# Euler steps for cooling, and for a porous solid

A cooling cup obeys $dx/dt=-kx$, where $x$ is its excess temperature. Euler's method with time step $\Delta t$ multiplies $x$ by $1-k\,\Delta t$ at each step. A basic iteration for the strain in a porous elastic solid follows the same law. Each independent component of the residual, the remaining imbalance of forces, is multiplied by

$$1-\frac{w}{\alpha}.$$

Here $\alpha$ is the stiffness of a uniform reference material, in units of the matrix stiffness $C_m$. The share $w$ is the fraction of a component's strain energy lying in the matrix, with pores weighted as if they too had stiffness $C_m$. So $w$ plays the part of $k$, and $1/\alpha$ that of $\Delta t$.

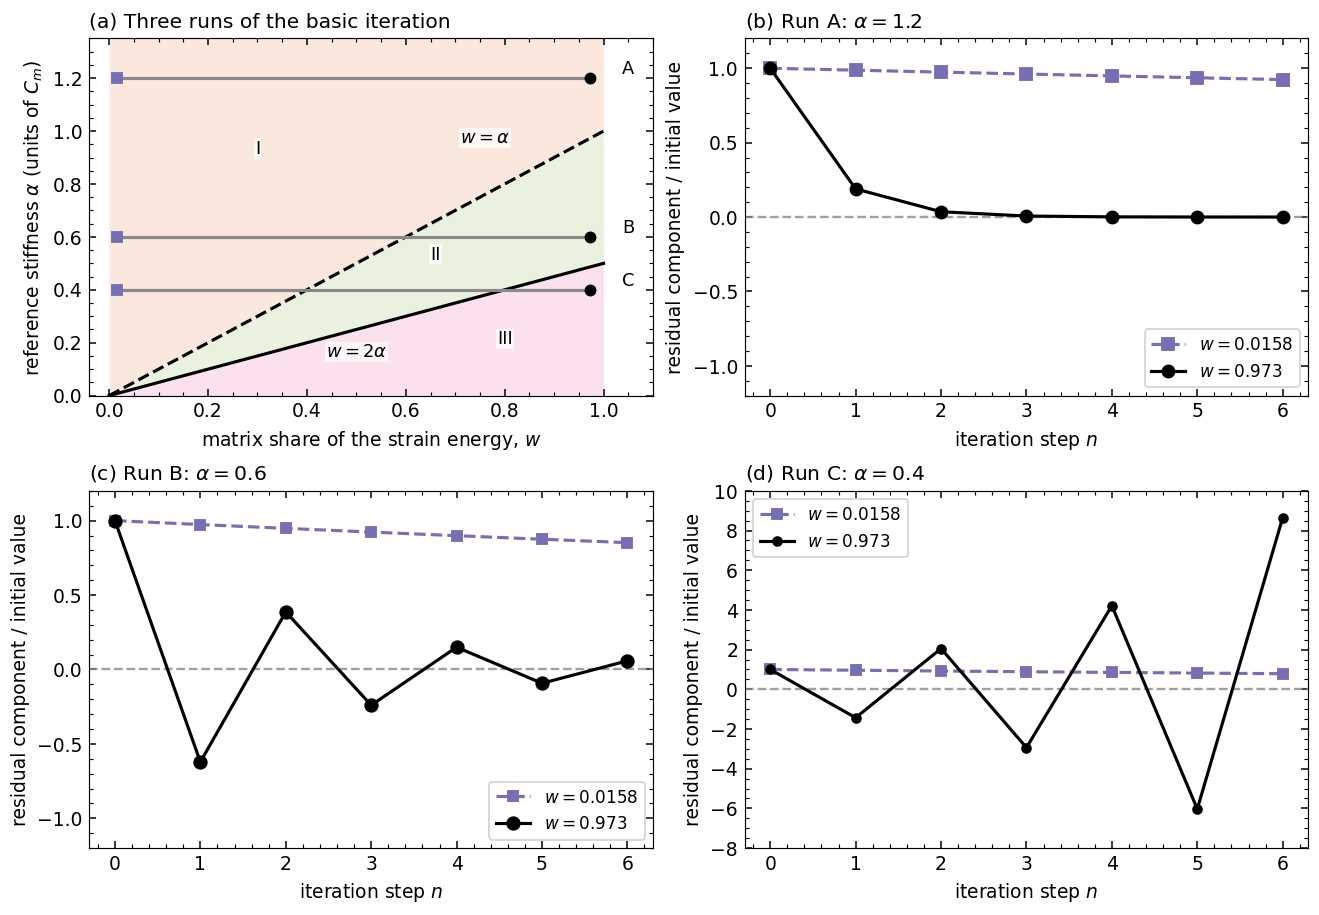

The two components drawn have the extreme shares estimated for a model silica cell with eight spherical pores. Follow the black dots down panel (a), from A to C: each lies in a different region, and panels (b) to (d) show what each region does.

**What carries over.** One step size must serve fast and slow components together. The blue squares belong to strain almost wholly inside the pores, where it causes no stress and so earns little correction. Compare their total drop after six steps in (b) and (c): halving $\alpha$ roughly doubles it, just as doubling a short $\Delta t$ does for slow cooling. The fast component sets the limit. In (d), the black points at steps 4 and 6 are near 4.2 and 8.6, so the growth per step is $\sqrt{8.6/4.2}\approx1.4$. The law gives $1-0.973/0.4=-1.43$, including the change of sign.

**What changes.** A cooling rate $k$ can be as large as you like, so no single $\Delta t$ is safe for every cup. An energy share cannot exceed 1. Follow the solid line in (a) to its right-hand end: any $\alpha$ above that height makes every component of the residual decay, whatever the shape of the pores.

The meaning of the steps changes too. For cooling, each step should be a true temperature at a true time. For the solid, only the final equilibrium matters, so the zigzag in (c) is a perfectly good route to it.

**A new case.** Take a component with $w=0.90$ in run B. Find its place on the grey line in (a) and predict its behaviour before calculating. The multiplier is

$$1-\frac{0.90}{0.6}=-0.50,$$

so after two steps 0.25 of the component remains, with its original sign.

A cup with $k=0.5\ \text{s}^{-1}$ and $\Delta t=3\ \text{s}$ has the same multiplier. Its exact excess temperature after one step would be $e^{-1.5}\approx0.22$ of the start, still positive. Run B lies above the safe height in (a), so all its other components decay too. The same number therefore belongs to a usable iteration for the solid and a useless temperature record for the cup.